You took the red circle's contact with the four outer valleys to mean that a metal band 3 eV deep accepts their electrons. Touching isn't enough. An electron crossing a flat contact keeps its momentum parallel to the interface, so the metal needs a state at the same point of this map. Look at how much of each outer ellipse lies inside the red circle.

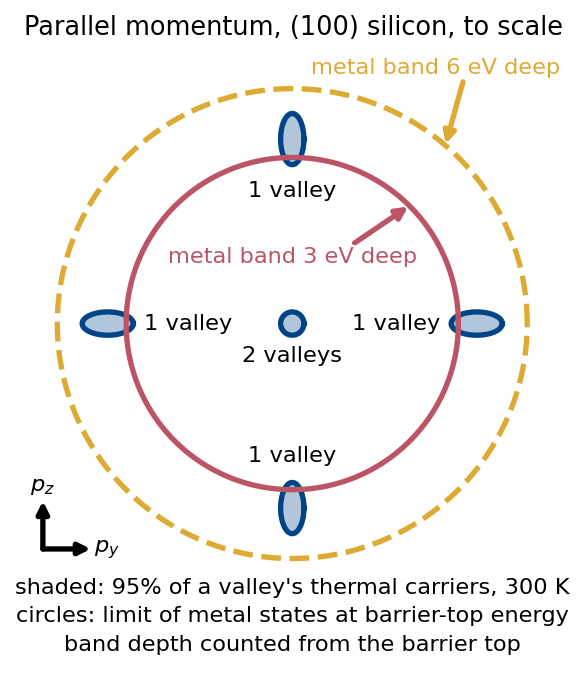

Only the inner tip does, and few electrons sit there: about 6% of those four valleys' thermal carriers find a metal state. The two valleys at the centre have no such trouble.

You can also get something that isn't drawn: how deep must the band be to take in a whole outer ellipse? The circles assume a free-electron metal, where the largest parallel momentum at the barrier top obeys $p_{\max}^2/2m = D$, with $m$ the electron mass and $D$ the band depth. So radius grows as $\sqrt{D}$.

Lay a ruler from the centre of the figure to the far tip of the right-hand ellipse, and call that length $r$. Measure the dashed circle's radius $R$ too. Then

$$D \approx 6\ \text{eV}\times\left(\frac{r}{R}\right)^2 .$$

You should land just under 5 eV. To check, put the red circle's radius and 3 eV into the same formula: the answer should agree.